## Frequency and well bottom from fixed-node growth energies

### Problem

The stretch of HF is modelled, without rotation, by a harmonic mode of reduced mass $\mu$:

$$V(x)=V_0+\tfrac12\mu\omega^2x^2 .$$

The displacement $x$ from the equilibrium bond length ranges over the whole line. The $v=1$ state then has its node at $x=0$, and diffusion Monte Carlo walkers are kept at $x>0$. In one time step $\tau$, a walker going from $x'$ to $x$

1. receives the weight $e^{-[V(x')-E_{\rm ref}]\tau/2\hbar}$,
2. makes a Gaussian move of variance $\hbar\tau/\mu$,
3. is removed if $x\le0$, and otherwise survives with probability $1-e^{-2\mu xx'/\hbar\tau}$, the probability that a free Brownian path with these end points avoids the node,
4. receives the weight $e^{-[V(x)-E_{\rm ref}]\tau/2\hbar}$.

The growth energy $E(\tau)$ is defined by the long-time population factor per step, $e^{-[E(\tau)-E_{\rm ref}]\tau/\hbar}$, at constant $E_{\rm ref}$. The following values were made for this exercise and rounded as data are. Energies are quoted as wavenumbers $E/hc$ from a common, arbitrary zero.

| Run | $\tau$ / fs | $E(\tau)/hc$ / cm⁻¹ |
|---|---|---|
| a | 0.5 | 6443 |
| c | 1.5 | 6175 |
| b | 2.5 | 5778 |

The errors are independent, each with standard deviation $\sigma=$ 2 cm⁻¹, rounding included. Infer $\omega$ and $V_0$ from runs a and b, find their uncertainties, and test the model with run c.

### The growth energy

Let $q=x\sqrt{\mu\omega/\hbar}$ and $s=\omega\tau$. Apart from the constant factor $e^{-(V_0-E_{\rm ref})\tau/\hbar}$, one step has the kernel

$$K(q,q')=\frac{e^{-(q-q')^2/2s}-e^{-(q+q')^2/2s}}{\sqrt{2\pi s}}\;e^{-s(q^2+q'^2)/4},\qquad q,q'>0 .$$

Try $f(q)=q\,e^{-bq^2/2}$. Since $f$ is odd, the two terms on the half-line combine into the first term integrated over the whole line. With $A=1/s+s/2+b$, the Gaussian integral gives

$$\int_0^\infty K(q,q')f(q')\,dq'=(sA)^{-3/2}\,q\,\exp\!\left[-\frac{q^2}{2}\left(\frac1s+\frac s2-\frac1{s^2A}\right)\right].$$

The function reproduces itself if the round bracket equals $b$, which requires $b^2=(1/s+s/2)^2-1/s^2$, so $b=\sqrt{1+s^2/4}$. Then

$$sA=\left(\frac s2+\sqrt{1+\frac{s^2}4}\right)^2=e^{2\,\mathrm{arsinh}(s/2)},$$

and the eigenvalue is $e^{-3\,\mathrm{arsinh}(s/2)}$. The kernel is symmetric, positive and square integrable on the half-line. By Jentzsch's theorem its positive eigenfunction $f$ therefore belongs to the largest eigenvalue, which governs the long-time population. Hence

$$E(\tau)=V_0+\frac{3\hbar}{\tau}\,\mathrm{arsinh}\frac{\omega\tau}{2}
=V_0+\frac32\hbar\omega\left(1-\frac{\omega^2\tau^2}{24}+\dots\right).$$

As $\tau\to0$, $b\to1$: the walkers sample $\psi_1$ on $x>0$, and $E(\tau)\to E_1=V_0+\tfrac32\hbar\omega$.

### Inversion

Subtracting run b from run a removes $V_0$. With $u=\omega\tau_b$ and $r=\tau_b/\tau_a$,

$$\frac{(E_a-E_b)\tau_b}{\hbar}=3\left[r\,\mathrm{arsinh}\frac{u}{2r}-\mathrm{arsinh}\frac u2\right].$$

The right side vanishes at $u=0$. Its derivative, $\tfrac32[(1+u^2/4r^2)^{-1/2}-(1+u^2/4)^{-1/2}]$, is positive for $u>0$ because $r>1$, and the right side grows as $3(r-1)\ln u$ at large $u$. Each positive energy difference thus fixes one $u$. Here $u=$ 1.943, so

- $\hbar\omega/hc=$ 4125.6 cm⁻¹,
- $V_0/hc=$ 292.9 cm⁻¹, from $V_0=E_a-(3\hbar/\tau_a)\,\mathrm{arsinh}(\omega\tau_a/2)$,
- $E_1/hc=$ 6481.3 cm⁻¹.

### How the errors carry through

Define the sensitivity of run $i$ to the frequency,

$$g_i=\frac{\partial E(\tau_i)}{\partial(\hbar\omega)}=\frac{3/2}{\sqrt{1+\omega^2\tau_i^2/4}} .$$

To first order $\delta E_i=\delta V_0+g_i\,\delta(\hbar\omega)$ for $i=a,b$. Solving this pair with $\Delta=g_a-g_b$ gives

$$\delta(\hbar\omega)=\frac{\delta E_a-\delta E_b}{\Delta},\qquad
\delta V_0=\frac{g_a\,\delta E_b-g_b\,\delta E_a}{\Delta},$$

$$\delta E_1=\frac{(\frac32-g_b)\,\delta E_a-(\frac32-g_a)\,\delta E_b}{\Delta}.$$

For independent errors the squares of the coefficients add:

$$\sigma_{\hbar\omega}=\frac{\sqrt2\,\sigma}{\Delta},\qquad
\sigma_{V_0}=\frac{\sigma\sqrt{g_a^2+g_b^2}}{\Delta},\qquad
\sigma_{E_1}=\frac{\sigma\sqrt{(\frac32-g_a)^2+(\frac32-g_b)^2}}{\Delta}.$$

With $g_a=$ 1.472 and $g_b=$ 1.076, the standard deviations are 7.1 cm⁻¹ for $\hbar\omega$, 9.2 cm⁻¹ for $V_0$ and 2.1 cm⁻¹ for $E_1$. The level is better determined than either parameter because their errors are anticorrelated, with coefficient

$$\rho=-\frac{g_a+g_b}{\sqrt{2(g_a^2+g_b^2)}}=\text{ }$$

-0.988.

### Test with the third run

The inferred parameters predict $E_c/hc=$ 6175.7 cm⁻¹. The error of this prediction is

$$\delta V_0+g_c\,\delta(\hbar\omega)=\frac{(g_c-g_b)\,\delta E_a+(g_a-g_c)\,\delta E_b}{\Delta}.$$

Adding the independent error of run c gives a standard deviation of 2.5 cm⁻¹ for the difference between datum and prediction. That difference is -0.7 cm⁻¹, within one standard deviation, so run c is consistent with the harmonic model.

Run c falls on the curve of $E(\tau)$ fixed by runs a and b alone, which drops away from $E_1$ as the time step grows. The growth energy is plotted against $\tau$ with the inferred $\hbar\omega/hc=$ 4125.6 cm⁻¹ and $V_0/hc=$ 292.9 cm⁻¹ held fixed, together with its expansion to order $\tau^2$. The expansion follows the full result at small $\tau$ but lies 270 cm⁻¹ too low at the time step of run b.

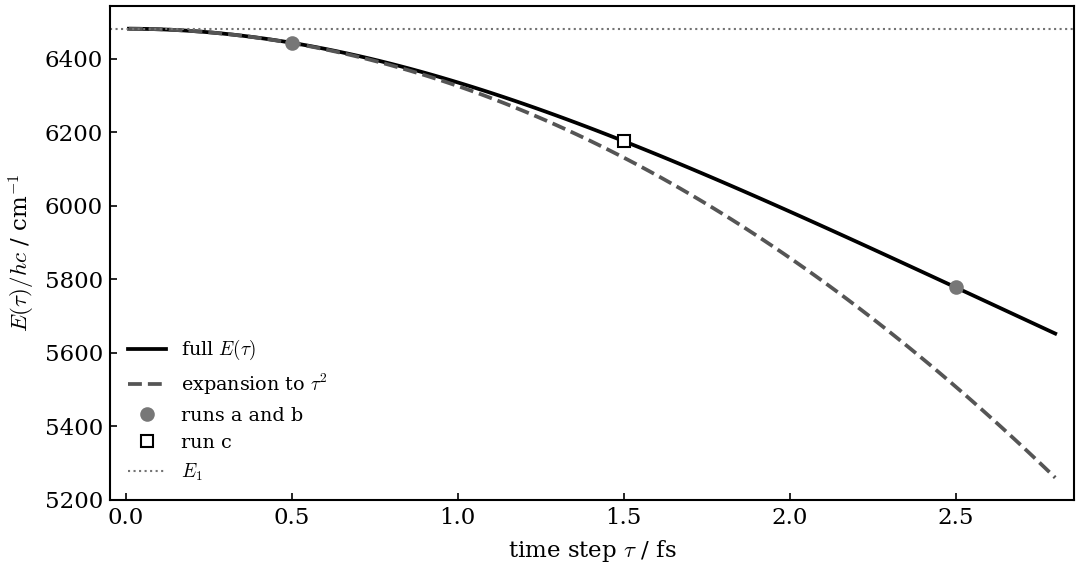

